When a semiconductor touches a metal, electronic states appear in its gap at the interface. They are built from both valence and conduction bands, and filling them up to a certain energy, the charge neutrality level $E_N$, leaves the interface uncharged. A simple way to estimate that energy is to average the bands over all wavevectors $\mathbf{k}$ and take the midpoint between the valence and conduction averages. The example here is a model crystal with the diamond structure and a lattice constant close to germanium's, its bands computed from an empirical pseudopotential without spin-orbit coupling.

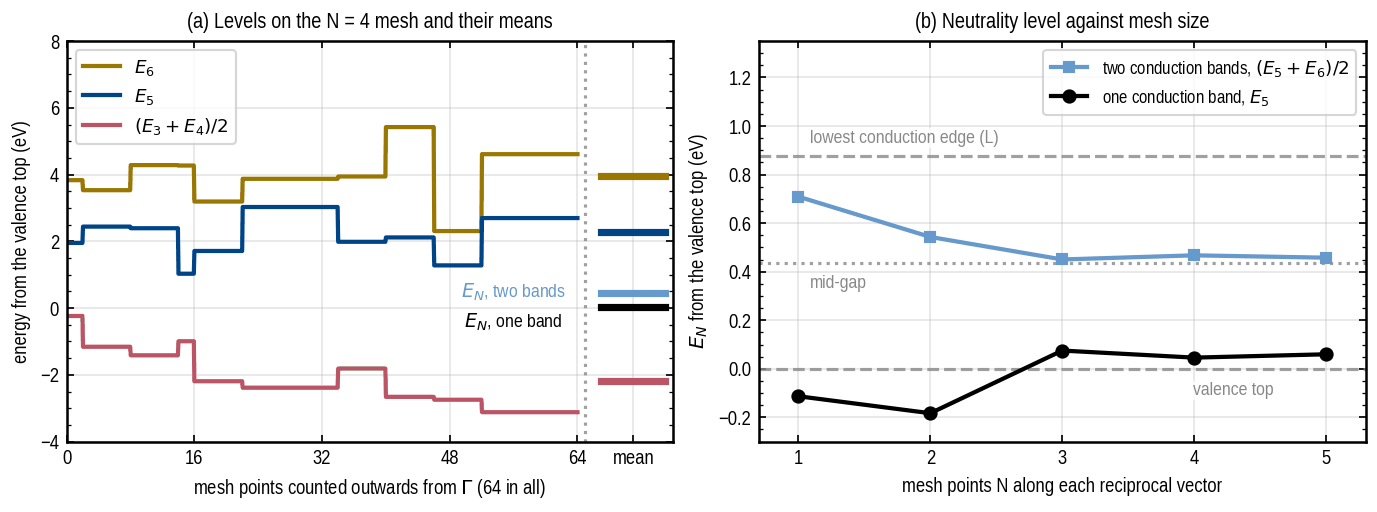

**Step 1: sample the bands.** An average over all $\mathbf{k}$ has to be replaced by a sum over a mesh. With $N$ points along each of three reciprocal vectors there are $N^3$ points, so $N=4$ gives the 64 on the horizontal axis of panel (a). At each one the calculation returns a ladder of levels, $E_1, E_2, \dots$ from below. Four are filled, so $E_3$ and $E_4$ are the top two valence levels and $E_5$ and $E_6$ the first two conduction levels.

The curves are staircases because of symmetry. Points that a rotation or reflection of the crystal turns into each other have identical levels, so each group needs only one calculation. The width of a step is the number of points in its group. Count the flat stretches of the salmon curve and you have the number of calculations that the 64 points really cost.

**Step 2: average.** The mean of a staircase is its signed area divided by 64, so wide steps count for more. Find the lowest step of the blue curve, just before 16. It lies close to L, the point on the zone boundary where the conduction band has its minimum, yet it is only two points wide. Raising it by a full 1 eV would raise the blue mean by only $2/64 \approx 0.03$ eV. The band edge, which decides the gap, hardly affects the average.

**Step 3: take the midpoint.** The bars at the right of panel (a) are the means. The one-band recipe is

$$E_N=\tfrac12\left[\overline{E_5}+\overline{(E_3+E_4)/2}\right],$$

where the overline means the average over the mesh. The black bar therefore sits halfway between the blue and salmon bars.

Why does it land so far from mid-gap? Compare each mean with its own band edge. The salmon bar lies about 2.2 eV below the valence top, which is the zero of energy. The blue bar, at about 2.3 eV, lies only some 1.4 eV above the conduction edge, marked by the upper dashed line in panel (b). The midpoint of the means is thus shifted from the midpoint of the edges by

$$\tfrac12(1.4-2.2)\ \text{eV}=-0.4\ \text{eV}.$$

Take that step down from the dotted line in panel (b) and you arrive at the right-hand end of the black curve. The valence levels spread further from their edge than $E_5$ does from its own, and $E_N$ follows them down.

**Setting one: the mesh.** At $N=1$ the mesh is a single point, and that point is L. Its $E_5$ is the conduction edge itself, about 0.9 eV. The first black marker stands near $-0.1$ eV, so the recipe run backwards gives the valence average at L:

$$2(-0.1)-0.9=-1.1\ \text{eV}.$$

Set these two numbers beside the bars in panel (a). The conduction value is too low by about 1.4 eV and the valence value too high by about 1.1 eV. In the midpoint these errors largely cancel, leaving about $-0.15$ eV. A single point does a poor job on each band and a much better one on $E_N$.

Such cancellation is no guarantee of steady improvement. Follow the black curve from $N=1$ to $N=2$: it moves only a little, and away from where it finally settles. Two similar results in a row were not convergence. From $N=3$ to $N=5$, both curves stay within about 0.03 eV.

**Setting two: the number of conduction bands.** Now replace $E_5$ by $(E_5+E_6)/2$. This raises the conduction average by half the distance between the olive and blue bars. The midpoint with the valence average halves that again, so $E_N$ rises by a quarter of the distance:

$$\tfrac14(4.0-2.3)\ \text{eV}\approx0.4\ \text{eV}.$$

That is the vertical separation of the two curves in panel (b) at $N=4$. A finer mesh does not close it, because each curve is converging to the answer to a different question.

The choice matters for a contact whose Fermi level is fully pinned at $E_N$. The distance from a curve up to the upper dashed line is then the barrier for electrons, and the distance down to the valence top is the barrier for holes. The black curve's right-hand end gives holes almost free passage; the light blue one treats both carriers nearly alike. The averaging rule is itself good only to a few tenths of an eV, as are the gaps from this pseudopotential, so the calculation does not settle which picture holds. Going beyond $N=3$ refines a digit that the definition has already left open.

Time and hardware: a run of the calculation behind this needed 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
